# Appendix: Carrier type and chalcogen pressure in IV-VI films, limits and scaling

## Premises and the carrier law

Let a IV-VI compound MX exchange chalcogen with an ideal gas of X$_2$ at partial pressure $P$ and temperature $T$. Electrons and holes have concentrations $n$ and $p$ and are nondegenerate, so $np=n_i^2$. The charged point defects are dilute, singly ionised metal vacancies $V_M^-$ (acceptors) and chalcogen vacancies $V_X^+$ (donors). Square brackets denote concentrations per volume. The reactions

$$\tfrac12 X_2 \rightleftharpoons X_X+V_M^-+h^+,\qquad X_X\rightleftharpoons \tfrac12 X_2+V_X^++e^-$$

have the mass-action constants

$$K_a=[V_M^-]\,p\,P^{-1/2},\qquad K_d=[V_X^+]\,n\,P^{1/2}.$$

The constant activity of the crystal is absorbed in them. With the abbreviations $A=K_aP^{1/2}$ and $D=K_dP^{-1/2}$, the vacancy concentrations are $[V_M^-]=An/n_i^2$ and $[V_X^+]=D/n$. Neutrality, $n+[V_M^-]=p+[V_X^+]$, becomes

$$n\left(1+\frac{A}{n_i^2}\right)=\frac{n_i^2+D}{n},$$

and hence

$$n^2=n_i^2\,\frac{n_i^2+K_dP^{-1/2}}{n_i^2+K_aP^{1/2}} .$$

The film is n-type for $D>A$ and p-type for $D<A$. The change of type, $n=p=n_i$, lies at

$$P_c=\frac{K_d}{K_a}.$$

## Dimensional analysis

The five quantities $n,n_i,K_a,K_d,P$ contain two independent dimensions, concentration and pressure. $K_a$ has the dimension concentration$^2$ pressure$^{-1/2}$, and $K_d$ has concentration$^2$ pressure$^{1/2}$. Three dimensionless groups follow:

$$\nu=\frac{n}{n_i},\qquad u=\sqrt{\frac{P}{P_c}},\qquad \kappa=\frac{\sqrt{K_aK_d}}{n_i^2}.$$

Since $A/n_i^2=\kappa u$ and $D/n_i^2=\kappa/u$, the law reads

$$\nu^2=\frac{1+\kappa/u}{1+\kappa u}.$$

Replacing $u$ by $1/u$ replaces $\nu$ by $1/\nu$. Each result for electrons below $P_c$ therefore gives one for holes above it. At $P_c$ both vacancy concentrations equal $\kappa n_i$, so $\kappa$ compares vacancies with carriers at the change of type.

The local pressure exponent follows by differentiating $\ln\nu$, with $u\propto P^{1/2}$:

$$s=\frac{d\ln n}{d\ln P}=-\frac14\left[\frac{\kappa}{\kappa+u}+\frac{\kappa u}{1+\kappa u}\right].$$

Each fraction lies between 0 and 1, so $-1/2<s<0$. Thus $n$ falls monotonically with $P$, and the type changes once. At $P_c$ the exponent is $-\kappa/[2(1+\kappa)]$.

## Low and high pressure

For $u\to0$ at fixed $\kappa$, factor out the donor term and expand the two square roots:

$$\nu=\sqrt{\frac{\kappa}{u}}\left[1+\frac u2\left(\frac1\kappa-\kappa\right)+O(u^2)\right].$$

The leading term is $n=\sqrt{D}\propto P^{-1/4}$. Neutrality there is $n\simeq[V_X^+]$. The expansion requires both $u/\kappa$ and $\kappa u$ to be small.

For $u\to\infty$ the symmetry gives

$$\frac{p}{n_i}=\frac1\nu=\sqrt{\kappa u}\left[1+\frac1{2u}\left(\frac1\kappa-\kappa\right)+O(u^{-2})\right].$$

Here $p\simeq[V_M^-]$ and $p\propto P^{1/4}$. The conditions are small $\kappa/u$ and small $1/(\kappa u)$.

For $\kappa=1$ the law reduces to $\nu=u^{-1/2}$ at every pressure. The quarter power then extends through the change of type without a corner.

## Few or many vacancies at the change of type

At fixed $u$, the limit $\kappa\to0$ gives

$$\nu=1+\frac\kappa2\left(\frac1u-u\right)+O(\kappa^2).$$

Electrons balance holes, and $n$ has a plateau at $n_i$. In the opposite limit, $\kappa\to\infty$,

$$\nu=\frac1u\left[1+\frac1{2\kappa}\left(u-\frac1u\right)+O(\kappa^{-2})\right].$$

The two kinds of vacancy now balance each other, and $n\propto P^{-1/2}$.

The corners between these inner laws and the quarter-power laws are the intersections of their leading terms. They lie at $u=\kappa$ and $u=1/\kappa$, or

$$P_d=\left(\frac{K_d}{n_i^2}\right)^2,\qquad P_a=\left(\frac{n_i^2}{K_a}\right)^2,\qquad P_dP_a=P_c^2 .$$

At $P_d$ the donor term $D$ equals $n_i^2$; at $P_a$ the acceptor term $A$ does. The change of type is the geometric mean of the two corners. For $\kappa<1$ the order is $P_d<P_c<P_a$, with the intrinsic plateau between the corners. For $\kappa>1$ the order is $P_a<P_c<P_d$, with vacancy compensation between them.

The plot below shows the full law for $n/n_i$ against $P/P_c$ at $\kappa=$ 0.01, 1 and 100; the vertical lines mark the corners, which the smallest and the largest $\kappa$ share. Between the corners the curve for small $\kappa$ flattens to the intrinsic plateau and the one for large $\kappa$ steepens, while well outside them all three follow parallel quarter-power laws. The curves cross at $P_c$, where the type changes.

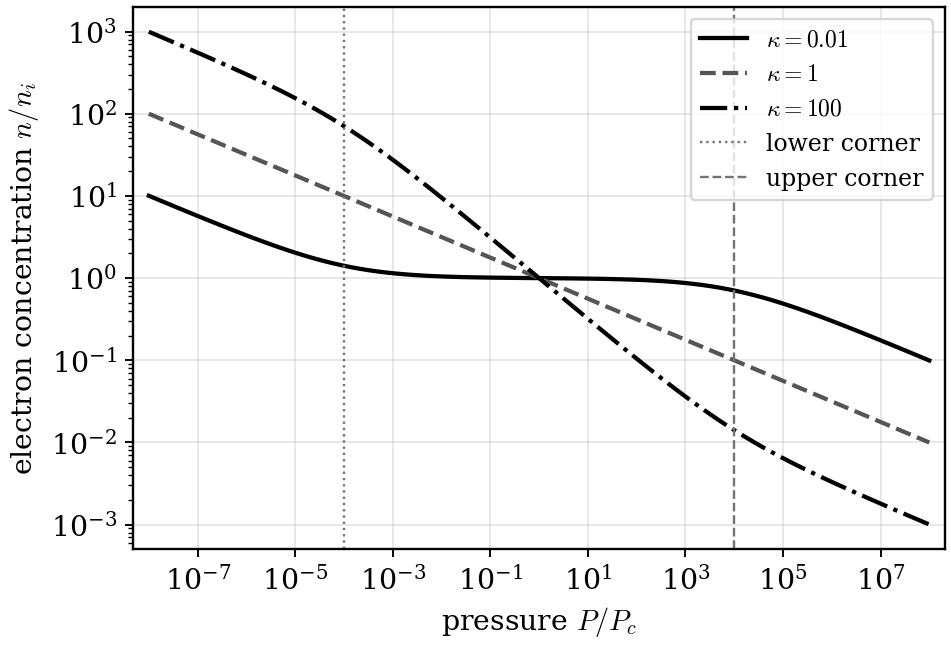

## Each material parameter in turn

The following limits vary one parameter and hold the others and $P$ fixed. They follow by expanding the square roots in the carrier law to first order in the small ratio.

| Limit | Electron concentration with leading correction |
|---|---|
| $K_a\to0$ | $\sqrt{n_i^2+D}\,[1-A/(2n_i^2)]$ |
| $K_a\to\infty$ | $n_i\sqrt{(n_i^2+D)/A}\,[1-\tfrac12(n_i^2/A)]$ |
| $K_d\to0$ | $n_i^2(n_i^2+A)^{-1/2}[1+D/(2n_i^2)]$ |
| $K_d\to\infty$ | $n_i\sqrt{D/(n_i^2+A)}\,[1+\tfrac12(n_i^2/D)]$ |
| $n_i\to0$ | $n_i\sqrt{D/A}\,[1+\tfrac12n_i^2(1/D-1/A)]$ |
| $n_i\to\infty$ | $n_i+(D-A)/(2n_i)$ |

The corner in $K_a$ is at $n_i^2P^{-1/2}$, and that in $K_d$ is at $n_i^2P^{1/2}$. The corners in $n_i$ are at $\sqrt A$ and $\sqrt D$. The type changes at $K_a=K_d/P$ when $K_a$ varies, and at $K_d=K_aP$ when $K_d$ varies. Varying $n_i$ alone leaves the type unchanged, because the sign of $D-A$ does not contain it.

## Close to the change of type

Subtracting $p=n_i^2/n$ from $n$ gives the net concentration

$$n-p=\frac{n_i(D-A)}{\sqrt{(n_i^2+A)(n_i^2+D)}} .$$

Let $y=\ln(P/P_c)$, so that $u=e^{y/2}$. Then

$$\frac{n-p}{n_i}=-\frac{2\kappa\sinh(y/2)}{\sqrt{1+2\kappa\cosh(y/2)+\kappa^2}}$$

and, for small $y$,

$$\frac{n-p}{n_i}=-\frac{\kappa y}{1+\kappa}\left[1+\frac{y^2}{8}\left(\frac13-\frac{\kappa}{(1+\kappa)^2}\right)+O(y^4)\right].$$

The slope of $n-p$ against $y$ at $y=0$ is $-\kappa n_i$ to leading order for small $\kappa$ and tends to $-n_i$ for $\kappa\to\infty$.

## Dilute PbEuTe with an additional Te$_2$ beam

Consider a model film Pb$_{1-x}$Eu$_x$Te with $x=$ 0.01, grown at 600 K. Europium is assumed to occupy metal sites without adding charge. PbTe molecules arrive at a flux $J_c=$ 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ and are assumed to be incorporated whole. The europium flux is also assumed to be fully incorporated, which makes it $J_{Eu}=J_c\,x/(1-x)$. Each europium atom takes one tellurium atom, or half a Te$_2$ molecule, from the additional beam $J$. The mass balance counts one tellurium atom per metal atom.

The remaining tellurium is assumed to desorb as Te$_2$, with unit condensation coefficient and with the surface and film in the state that equilibrates with pressure $P$. In that equilibrium the desorbing flux equals the impinging flux of an ideal gas, $P/\sqrt{2\pi mk_BT}$. Steady state therefore requires

$$P=\left(J-\frac{J_{Eu}}{2}\right)\sqrt{2\pi mk_BT},\qquad J>\frac{J_{Eu}}{2},$$

with $m=$ 255.2 amu. The beam at which the type changes is

$$J_*=\frac{J_c}{2}\frac{x}{1-x}+\frac{P_c}{\sqrt{2\pi mk_BT}} .$$

At fixed $K_a$ and $K_d$, the first term is $(J_c/2)(x+x^2+\dots)$ for small $x$. It is the tellurium demand of europium; the second term sets the vacancy balance.

The model assumes $n_i=$ 5 × 10¹⁷ cm$^{-3}$. At the reference pressure $P_r=$ 10⁻⁴ Pa it assumes $K_aP_r^{1/2}=$ 4 × 10³⁴ cm$^{-6}$ and $K_dP_r^{-1/2}=$ 9 × 10³⁴ cm$^{-6}$. These values give:

- $\kappa=$ 0.240 and $P_c=$ 2.25 × 10⁻⁴ Pa;
- corners at $P_d=$ 1.30 × 10⁻⁵ Pa and $P_a=$ 0.00391 Pa;
- a change of type at $J_*=$ 1.54 × 10¹⁴ cm$^{-2}$ s$^{-1}$, of which europium takes 2.53 × 10¹² cm$^{-2}$ s$^{-1}$;
- a concentration of each vacancy at $P_c$ of 1.20 × 10¹⁷ cm$^{-3}$.

Three beam settings give the following values at the growth temperature. Fluxes are in cm$^{-2}$ s$^{-1}$ and concentrations in cm$^{-3}$.

| $J$ | $P$ (Pa) | $n$ | $p$ | $n-p$ | $s$ |
|---|---|---|---|---|---|
| 10¹³ | 1.11 × 10⁻⁵ | 7.03 × 10¹⁷ | 3.56 × 10¹⁷ | 3.47 × 10¹⁷ | −0.142 |
| 10¹⁴ | 1.45 × 10⁻⁴ | 5.22 × 10¹⁷ | 4.79 × 10¹⁷ | 4.29 × 10¹⁶ | −0.0979 |
| 10¹⁵ | 0.00148 | 4.11 × 10¹⁷ | 6.08 × 10¹⁷ | −1.96 × 10¹⁷ | −0.117 |

The first setting lies below $P_d$; the other two lie between the corners, on either side of $P_c$. With assumed effective densities of states of 2 × 10¹⁹ cm$^{-3}$ in each band, all carrier concentrations in the table stay below one tenth of the band value. At the second setting the small-$\kappa$ formula gives $n=$ 5.27 × 10¹⁷ cm$^{-3}$, against 5.22 × 10¹⁷ cm$^{-3}$ from the full law.

A second model keeps $K_a$ and $K_d$ but assumes $n_i=$ 10¹⁷ cm$^{-3}$. Then $P_c$ and $J_*$ are unchanged, while $\kappa\propto n_i^{-2}$ rises to 6. The exponent at $P_c$ changes from −0.0968 to −0.429, and all three beam settings now lie between the corners, in the compensated range. At the second setting the large-$\kappa$ formula gives $n=$ 1.20 × 10¹⁷ cm$^{-3}$, against 1.21 × 10¹⁷ cm$^{-3}$ from the full law.

## Cooling with frozen vacancies

Suppose that cooling preserves the concentrations and charges of the vacancies. Neutrality then preserves $\Delta=n-p$. For a p-type film and an intrinsic concentration $n_{i,f}$ at the final temperature, $p(p-|\Delta|)=n_{i,f}^2$ gives

$$p=\frac{|\Delta|}2+\sqrt{\frac{\Delta^2}{4}+n_{i,f}^2}
=|\Delta|+\frac{n_{i,f}^2}{|\Delta|}+O(n_{i,f}^4).$$

The type set during growth is retained. For the third beam setting, the hole concentration tends to 1.96 × 10¹⁷ cm$^{-3}$ as $n_{i,f}\to0$.